# When a donor-independent carrier formula is good enough

Consider a model donor that can be ionized ($d^+$), neutral ($d^0$), or hold two electrons in a relaxed lattice ($DX^-$). Turning two neutral donors into one $d^+$ and one $DX^-$ costs $U_{\rm eff}$; when this is sufficiently negative, few donors stay neutral.

Forming $DX^-$ from $d^+$ takes two electrons. In a dilute electron gas, the ratio of their fractions therefore grows as the square of the free-electron density $n$:

$$\frac{f_-}{f_+}=\left(\frac{n}{n_s}\right)^2,\qquad n_s=\frac{N_c}{2}\,e^{(U_{\rm eff}-2B)/2kT}.$$

Here $N_c$ is the effective density of band states, $B$ the binding energy of a single shallow electron, and $kT$ the thermal energy. The simple formula is $n=n_s$.

Charge neutrality adds $n=N_D(f_+-f_-)$, with $N_D$ the donor density. The gap between red and blue in panel (b) is thus $n/N_D$. As it closes, $n$ settles on the plateau in (a).

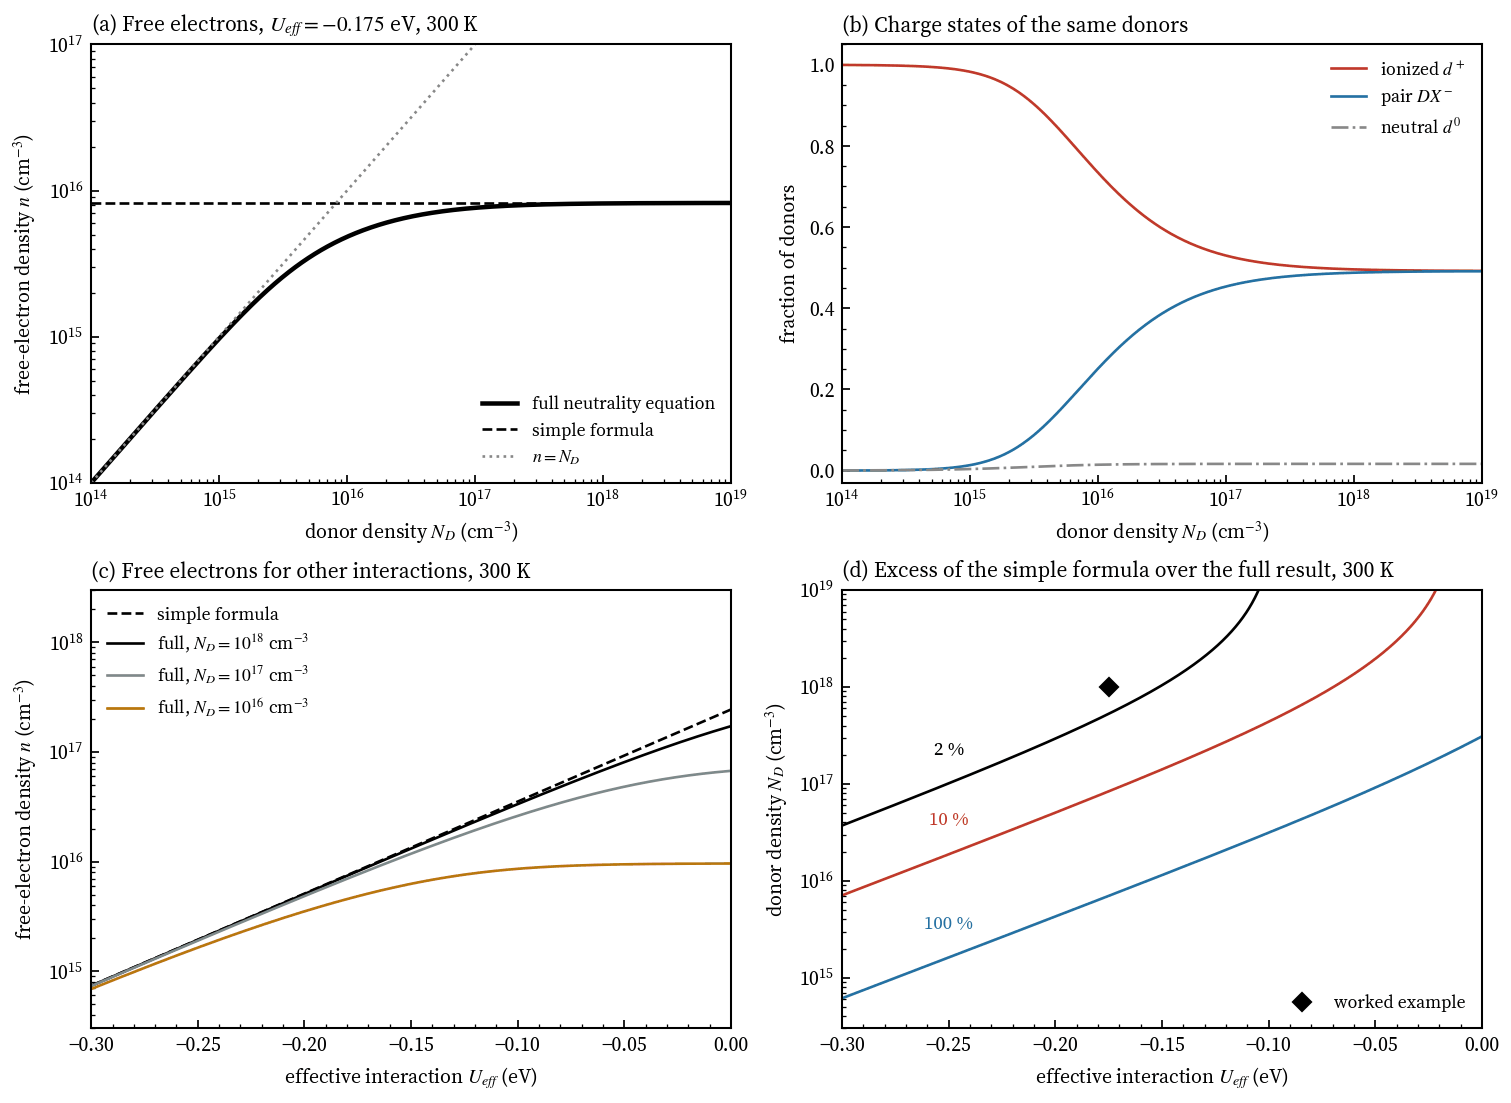

How fast does it settle? Let $n$ lie a small fraction $\epsilon$ below $n_s$. Then $f_-/f_+\approx1-2\epsilon$. Both fractions are near one half, so their gap is about $\epsilon$, and

$$\epsilon\approx\frac{n_s}{N_D}.$$

Ten times more donors than $n_s$ should give roughly 10 % error. Check this in (a): start where the dotted and dashed lines cross, go one decade right, and compare the solid curve with the plateau.

Panel (d) maps the range at 300 K. For 10 % accuracy, stay on or above the red contour: it rises from about $7\times10^{15}$ cm$^{-3}$ at $-0.30$ eV to $1.4\times10^{17}$ cm$^{-3}$ at $-0.15$ eV. Over this stretch, $N_D\gtrsim10\,n_s$ is a sound rule.

Farther right, follow the black 2 % contour as it turns steeply upward. Here $n_s$ is no longer tiny beside $N_c$, and the Pauli principle invalidates the dilute-gas assumption. Extra donors cannot repair that error.

These percentages compare two equilibrium solutions of one idealized model, with isolated donors and a single band valley; they are not error bars for a real alloy.